# Sommerfeld enhancement of the exciton continuum

## Premises and conventions

Consider a direct-gap semiconductor with a filled valence band, an empty conduction band and gap $E_g$. The premises are:

1. Both bands are isotropic and parabolic, with reduced electron–hole mass $\mu$.
2. Electron and hole attract through a Coulomb potential with a constant relative permittivity $\varepsilon_r$. Exchange is left out.
3. The interband momentum matrix element $p$ is nonzero and independent of $\mathbf k$. The photon momentum is set to zero.
4. The levels have zero linewidth.

SI units are used, with $e>0$ and free-electron mass $m_0$. The pair energy $E=\hbar\omega-E_g$ is counted from the gap. The exciton radius and Rydberg energy are

$$a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{\mu e^2},\qquad R^*=\frac{\hbar^2}{2\mu a^2}.$$

The attraction is then $-2R^*a/r$, and the envelope $\varphi(\mathbf r)$ of the relative motion obeys

$$-\frac{\hbar^2}{2\mu}\nabla^2\varphi-\frac{2R^*a}{r}\,\varphi=E\varphi .$$

## Why the envelope at the origin matters

A pair state in a crystal of volume $V$ is $|\Phi_\nu\rangle=\sum_{\mathbf k}A_{\mathbf k}|\mathbf k\rangle$, where $|\mathbf k\rangle$ has one electron lifted vertically at $\mathbf k$. Its envelope is $\varphi_\nu(\mathbf r)=V^{-1/2}\sum_{\mathbf k}A_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$. Let $P$ be the total electron momentum along the polarization. Since $p$ is constant,

$$|\langle\Phi_\nu|P|0\rangle|^2=|p|^2\Big|\sum_{\mathbf k}A_{\mathbf k}\Big|^2=|p|^2\,V\,|\varphi_\nu(0)|^2 .$$

For a field of amplitude $F$, Fermi's golden rule gives the transition rate $W=(2\pi/\hbar)(eF/2m_0\omega)^2\sum_\nu|\langle\Phi_\nu|P|0\rangle|^2\,\delta(E-E_\nu)$. Equating the absorbed power density $\hbar\omega W/V$ to $\tfrac12\varepsilon_0\omega\,\mathrm{Im}\,\varepsilon\,F^2$ yields

$$\mathrm{Im}\,\varepsilon=\frac{K}{(\hbar\omega)^2}D(E),\qquad D(E)=\sum_\nu|\varphi_\nu(0)|^2\,\delta(E-E_\nu).$$

The constant $K$ contains $|p|^2$ and the spin factor and does not depend on $\omega$. States with angular momentum $l\ge1$ vanish at the origin, so the $s$ states determine $D$.

## The s wave above the gap

For $E=\hbar^2k^2/2\mu>0$ write $\varphi\propto u(\rho)/r$ with $\rho=kr$. The radial equation becomes

$$u''+\Big(1+\frac{2x}{\rho}\Big)u=0,\qquad x=\frac1{ka}=\sqrt{\frac{R^*}{E}} .$$

The regular solution is $u=\rho J(\rho)$ with

$$J(\rho)=\int_{-1}^{1}e^{-i\rho s}f(s)\,ds,\qquad f(s)=\Big(\frac{1-s}{1+s}\Big)^{ix}.$$

To verify this, insert $u=\rho J$. The left side of the radial equation is $\rho(J''+J)+2J'+2xJ$. Its first part is

$$\rho(J''+J)=\int_{-1}^{1}\rho(1-s^2)e^{-i\rho s}f\,ds=-i\int_{-1}^{1}e^{-i\rho s}\frac{d}{ds}\big[(1-s^2)f\big]ds .$$

The second form follows by integration by parts. The boundary terms vanish because $|f|=1$ on the real interval and $1-s^2=0$ at its ends. From $f'=-2ixf/(1-s^2)$,

$$\frac{d}{ds}\big[(1-s^2)f\big]=(-2s-2ix)f .$$

Hence $\rho(J''+J)=\int(2is-2x)e^{-i\rho s}f\,ds$. Since $2J'=\int(-2is)e^{-i\rho s}f\,ds$, the sum with $2xJ$ is zero. Replacing $s$ by $-s$ turns the integrand into its complex conjugate, so $J$ is real.

**Slope at the origin.** Here $u'(0)=J(0)$. With $s=2t-1$ the integral is a beta function:

$$J(0)=2\int_0^1t^{-ix}(1-t)^{ix}dt=2\,\Gamma(1-ix)\Gamma(1+ix)=2|\Gamma(1+ix)|^2 .$$

The reflection formula of the gamma function gives $|\Gamma(1+ix)|^2=\pi x/\sinh\pi x$.

**Amplitude at large distance.** Take principal logarithms of $1-s$ and $1+s$ in $f$. Then $f$ is analytic and bounded in the half-strip $|\mathrm{Re}\,s|<1$, $\mathrm{Im}\,s<0$, where $e^{-i\rho s}$ decays downwards. The path can therefore be moved to the two vertical lines below $s=\pm1$. On $s=1-i\tau$, traversed upwards, the contribution is

$$i e^{-i\rho}\int_0^\infty e^{-\rho\tau}\Big(\frac{i\tau}{2-i\tau}\Big)^{ix}d\tau .$$

By Watson's lemma its leading term for $\rho\to\infty$ follows from small $\tau$. With $i^{ix}=e^{-\pi x/2}$ it is

$$i e^{-i\rho}\,2^{-ix}e^{-\pi x/2}\,\Gamma(1+ix)\,\rho^{-1-ix}.$$

The line below $s=-1$ gives the complex conjugate. Adding the two and multiplying by $\rho$,

$$u\to A\sin(\rho+x\ln2\rho+\sigma),\qquad A=2|\Gamma(1+ix)|e^{-\pi x/2},\quad \sigma=\arg\Gamma(1-ix).$$

## Normalization and the enhancement factor

Let $\hat u=u/A$, which has unit amplitude at large distance, and define $S=\hat u'(0)^2$. The $s$ part of a plane wave is $V^{-1/2}\sin(kr)/(kr)$, for which $\hat u=\sin\rho$ and $S=1$. A Coulomb state $\varphi_{\mathbf k}$ normalized like the plane wave has the $s$ part $V^{-1/2}\hat u(kr)/(kr)$ up to a phase. Thus $S=V|\varphi_{\mathbf k}(0)|^2$, and

$$S=\Big(\frac{J(0)}{A}\Big)^2=|\Gamma(1+ix)|^2e^{\pi x}=\frac{\pi x\,e^{\pi x}}{\sinh\pi x}.$$

Multiplying numerator and denominator by $2e^{-\pi x}$ gives the equivalent form

$$\boxed{S=\frac{2\pi x}{1-e^{-2\pi x}},\qquad x=\sqrt{\frac{R^*}{\hbar\omega-E_g}}}$$

The density of levels must also be checked. In a large sphere of radius $L$, the normalized $s$ state is $\varphi=\sqrt{2/L}\,\hat u(kr)/(\sqrt{4\pi}\,r)$, because $\hat u^2$ averages to $\tfrac12$. Hence $|\varphi(0)|^2=k^2S/(2\pi L)$. The condition $\hat u(kL)=0$ reads $kL+x\ln(2kL)+\sigma=n\pi$. At fixed $k$, the derivative of the last two terms on the left grows at most as $\ln L$, so $dn/dk\to L/\pi$ to leading order in $L$, as for free pairs. Therefore

$$D(E)=\frac{k^2S}{2\pi^2}\frac{dk}{dE}=\frac{1}{2\pi a^3R^*}\,\frac{1}{1-e^{-2\pi x}},$$

where $E=R^*(ka)^2$ was used. The Coulomb attraction multiplies the free-pair spectrum by $S$.

## The two limits

**Far above the gap**, $x\to0$. Expanding the exponential gives $S=1+\pi x+O(x^2)$.

**At the gap**, $x\to\infty$ and $S\to2\pi x$. The factor $\sqrt E$ of the free spectrum cancels, leaving the step

$$D(0^+)=\frac1{2\pi a^3R^*}.$$

This step joins the bound series. The normalized $ns$ states have energies $-R^*/n^2$ and envelopes

$$\varphi_n=\frac{e^{-r/na}}{n\sqrt{\pi a^3n^3}}\,L^{(1)}_{n-1}\!\Big(\frac{2r}{na}\Big).$$

Since $L^{(1)}_{n-1}(0)=n$, it follows that $|\varphi_n(0)|^2=1/(\pi a^3n^3)$. Assign to line $n$ the energy interval between $-R^*/(n-\frac12)^2$ and $-R^*/(n+\frac12)^2$. Its width is $2nR^*/(n^2-\frac14)^2$, so the mean strength per energy is

$$\frac{1}{2\pi a^3R^*}\frac{(n^2-\frac14)^2}{n^4}\;\longrightarrow\;\frac1{2\pi a^3R^*}\qquad(n\to\infty).$$

The averaged lines and the continuum thus meet at the same value.

## Consequence for a Tauc plot

Let the refractive index $n_r$ be constant over the fitted range. The absorption coefficient $\alpha=\omega\,\mathrm{Im}\,\varepsilon/(n_rc)$ then gives $\alpha\hbar\omega\propto D$. For free pairs $D\propto\sqrt E$, so $Y=(\alpha\hbar\omega)^2$ is a straight line in $\hbar\omega$ that reaches zero at $E_g$. With the Coulomb attraction,

$$Y\propto\frac1{(1-e^{-y})^2},\qquad y=2\pi x=2\pi\sqrt{R^*/E}.$$

Draw the tangent at pair energy $E_0$, and let $y$ denote its value there. From $dy/dE=-y/(2E)$,

$$\frac{Y}{dY/dE}=E_0\,\frac{e^y-1}{y}.$$

The tangent reaches zero at photon energy $E_T$, with

$$E_g-E_T=E_0\Big(\frac{e^y-1}{y}-1\Big)=4\pi^2R^*\,h(y),\qquad h(y)=\frac{e^y-1-y}{y^3}.$$

Since $e^y-1>y$ for $y>0$, the intercept lies below the gap. The series $h=\frac1{2y}+\frac16+\frac y{24}+\dots$ consists of convex terms, and $h$ diverges at both ends of $0<y<\infty$. It therefore has one minimum, located by $h'=0$, which is $(y-3)e^y+2y+3=0$. The root is $y=$ 2.15, so every tangent to the continuum gives a gap too small by at least 21.6 $R^*$.

## Numerical illustration

Take a model direct-gap semiconductor film with assumed reduced mass 0.06 $m_0$, assumed relative permittivity 12 and assumed gap 1.5 eV. The formulas give $a=$ 10.6 nm and $R^*=$ 5.67 meV.

Draw the Tauc tangent at the photon energy 1.60 eV, so that $E_0=$ 100 meV. Then $x=$ 0.238 and $S=$ 1.93. The tangent reaches zero at

$$E_T=E_g-E_0\Big(\frac{e^y-1}{y}-1\Big),$$

which is 1.368 eV. Read as the gap, this intercept is too low by 132 meV. The lower bound for any tangent in this model is 122 meV. Adding the calculated shift to the intercept restores the model's gap.

The Tauc plot of the Coulomb continuum is compared with that of free pairs, for $\mu=$ 0.06 $m_0$, $\varepsilon_r=$ 12 and $E_g=$ 1.5 eV, with the bound lines left out and $Y$ divided by its Coulomb value $Y_0$ just above the gap. The free-pair line reaches zero at $E_g$, whereas the Coulomb curve starts there with a step. Above the gap that curve stays close to its tangent drawn at 1.60 eV, which reaches zero only at $E_T$, well below the gap.

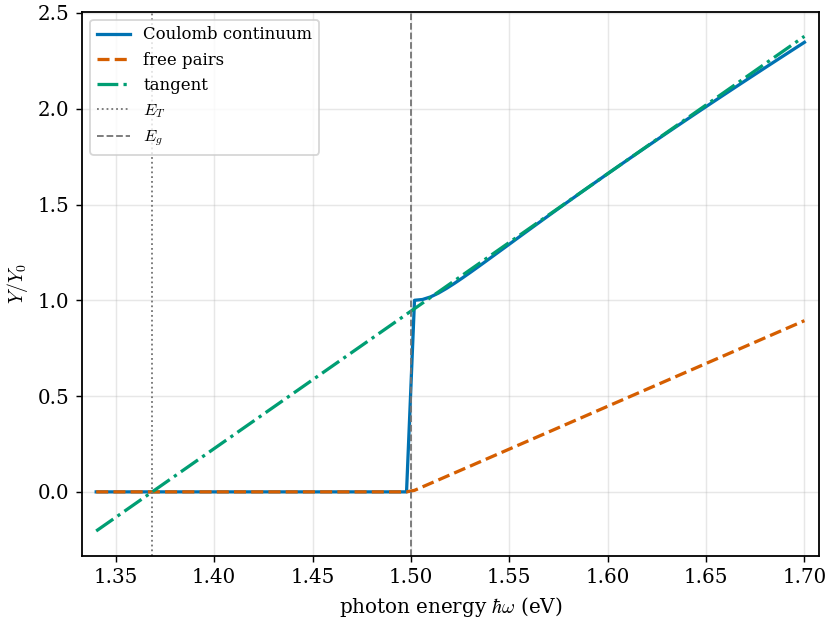

